\paragraph{1. A two-state switch in a lossless embedding.}
Let a switch have impedance $Z_i=R_i+jX_i$ in state $i=1,2$, with $R_i>0$, $Z_1\neq Z_2$ and time factor $e^{j\omega t}$. A linear, lossless, reciprocal two-port with $S_{21}\neq0$, the same in both states, joins it to a line. With a real reference impedance $Z_0$, the switch reflects $\gamma_i=(Z_i-Z_0)/(Z_i+Z_0)$, and the input reflects
\begin{equation}
\Gamma_i=S_{11}+\frac{S_{12}S_{21}\gamma_i}{1-S_{22}\gamma_i}.
\end{equation}
Subtraction gives
\begin{equation}
\Gamma_1-\Gamma_2=\frac{S_{12}S_{21}(\gamma_1-\gamma_2)}{(1-S_{22}\gamma_1)(1-S_{22}\gamma_2)}.
\end{equation}
A unit incident wave sends $S_{21}/(1-S_{22}\gamma_i)$ to the switch, so power conservation gives
\begin{equation}
1-|\Gamma_i|^2=\frac{|S_{21}|^2(1-|\gamma_i|^2)}{|1-S_{22}\gamma_i|^2}.
\end{equation}
Since $|S_{12}|=|S_{21}|$, the two-port cancels from the ratio
\begin{equation}
\frac{|\Gamma_1-\Gamma_2|^2}{(1-|\Gamma_1|^2)(1-|\Gamma_2|^2)}
=\frac{|Z_1-Z_2|^2}{4R_1R_2}=\frac{Q^2}{4},
\qquad Q=\frac{|Z_1-Z_2|}{\sqrt{R_1R_2}}.
\end{equation}

\paragraph{2. Minimum loss at a given phase step.}
Write $|\Gamma_i|=e^{-\ell_i}$, so that the loss in decibels is $A_i=(20/\ln 10)\,\ell_i$. Let $\varphi$ be the phase step between $\Gamma_1$ and $\Gamma_2$, $0<\varphi\le\pi$, and set $s=\sin(\varphi/2)$, $m=(\ell_1+\ell_2)/2$ and $d=(\ell_1-\ell_2)/2$. The ratio becomes
\begin{equation}
\frac{s^2+\sinh^2 d}{\sinh\ell_1\,\sinh\ell_2}=\frac{Q^2}{4}.
\end{equation}
Because $\sinh\ell_1\sinh\ell_2=\sinh^2m-\sinh^2d$,
\begin{equation}
\sinh^2 m=\frac{4s^2}{Q^2}+\left(1+\frac{4}{Q^2}\right)\sinh^2 d .
\end{equation}
At fixed $Q$ and $\varphi$, the mean decibel loss is therefore bounded below by its value at $d=0$, where both magnitudes equal $p=e^{-\ell}$:
\begin{equation}
\frac{1-p^2}{2p}=\sinh\ell=\frac{2\sin(\varphi/2)}{Q}.
\end{equation}
As $Q\to\infty$, the loss tends to $(40/\ln10)\sin(\varphi/2)/Q$ dB, with $40/\ln10=$ 17.4.

The minimum mean loss, reached at $d=0$, is plotted against $Q$ for phase steps $\varphi=\pi$, $\pi/2$ and $\pi/6$, together with the large-$Q$ form for $\varphi=\pi$. At every $Q$ the smaller phase step has the lower bound. The large-$Q$ form overestimates the loss at small $Q$ and merges with the full result as $Q$ grows.

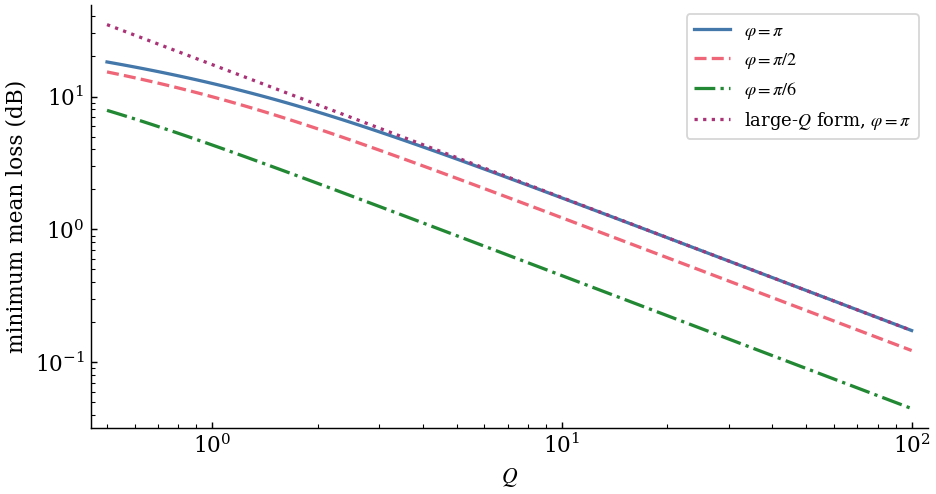

\paragraph{3. Reaching the bound for $\varphi=\pi$.}
Add the series reactance $x=-(R_1X_2+R_2X_1)/(R_1+R_2)$. The product of the two impedances is then real and positive:
\begin{equation}
(Z_1+jx)(Z_2+jx)=R_1R_2\left[1+\frac{(X_1-X_2)^2}{(R_1+R_2)^2}\right].
\end{equation}
An ideal transformer scales this product to $Z_0^2$. The normalised impedances are then reciprocals, so $\Gamma_2=-\Gamma_1$, which is equal magnitude with $\varphi=\pi$.

\paragraph{4. A problem to work backwards.}
The following readings for a p-i-n diode reflection bit at 10 GHz are made for this exercise and rounded as data are. The second number is a standard uncertainty.

\begin{tabular}{lll}
Loss, forward bias & 0.21 dB & 0.01 dB\\
Loss, reverse bias & 0.25 dB & 0.01 dB\\
Phase step & 178$^\circ$ & 1$^\circ$\\
Reverse capacitance $C$ & 0.100 pF & 0.003 pF
\end{tabular}

Take the embedding as lossless and the frequency as error-free. Model the diode by one resistance $R$ in both states, one common series reactance, and $C$ in series under reverse bias. Infer $Q$, $R$ and the minimum loss of a 180$^\circ$ bit.

\paragraph{5. Solving for $Q$ and $R$.}
The magnitudes differ, so the relation with both losses applies. With $D=s^2+\sinh^2d$,
\begin{equation}
Q=2\sqrt{\frac{D}{\sinh\ell_1\,\sinh\ell_2}} .
\end{equation}
The readings give $Q=$ 75.8. In the diode model $|Z_1-Z_2|=1/(\omega C)$, hence
\begin{equation}
R=\frac{1}{\omega C Q},
\end{equation}
which is 2.10 $\Omega$.

\paragraph{6. Uncertainties of $Q$ and $R$.}
Differentiating $\ln Q$ gives
\begin{equation}
\begin{aligned}
\frac{\partial\ln Q}{\partial\ell_1}&=\frac{\sinh(\ell_1-\ell_2)}{4D}-\frac{\coth\ell_1}{2},\\
\frac{\partial\ln Q}{\partial\ell_2}&=-\frac{\sinh(\ell_1-\ell_2)}{4D}-\frac{\coth\ell_2}{2},\\
\frac{\partial\ln Q}{\partial\varphi}&=\frac{\sin\varphi}{4D}.
\end{aligned}
\end{equation}
For independent errors, to first order,
\begin{equation}
\left(\frac{u_Q}{Q}\right)^2=\sum_{i=1}^{2}\left(\frac{\partial\ln Q}{\partial\ell_i}u_{\ell_i}\right)^2+\left(\frac{\partial\ln Q}{\partial\varphi}u_\varphi\right)^2,
\end{equation}
\begin{equation}
\left(\frac{u_R}{R}\right)^2=\left(\frac{u_Q}{Q}\right)^2+\left(\frac{u_C}{C}\right)^2 ,
\end{equation}
with $u_{\ell_i}=(\ln10/20)\,u_{A_i}$ and $u_\varphi$ in radians. The results are $u_Q=$ 2.4 and $u_R=$ 0.091 $\Omega$. The phase term contributes less than a hundredth of $u_Q/Q$.

Suppose instead that both losses carry one shared offset $\delta\ell$. The terms in $\sinh(\ell_1-\ell_2)$ cancel, leaving
\begin{equation}
\frac{\delta Q}{Q}=-\frac{\coth\ell_1+\coth\ell_2}{2}\,\delta\ell .
\end{equation}
An offset of 0.01 dB shifts $Q$ by 4.4\% in magnitude, against 3.1\% for the independent errors.

\paragraph{7. The minimum loss for $\varphi=\pi$ and its uncertainty.}
For $\varphi=\pi$ the inferred $Q$ gives the minimum loss and its uncertainty:
\begin{equation}
A_{\min}=\frac{20}{\ln10}\,\ell_{\min},\qquad
\sinh\ell_{\min}=\frac{2}{Q},\qquad
u_{A_{\min}}=\frac{20}{\ln10}\,\tanh\ell_{\min}\,\frac{u_Q}{Q}.
\end{equation}
The last relation follows from $\cosh\ell_{\min}\,d\ell_{\min}=-(2/Q)\,d\ln Q$. With the independent errors, $A_{\min}=$ 0.229 dB and $u_{A_{\min}}=$ 0.0071 dB. The large-$Q$ form differs from this $A_{\min}$ by less than a hundredth of $u_{A_{\min}}$.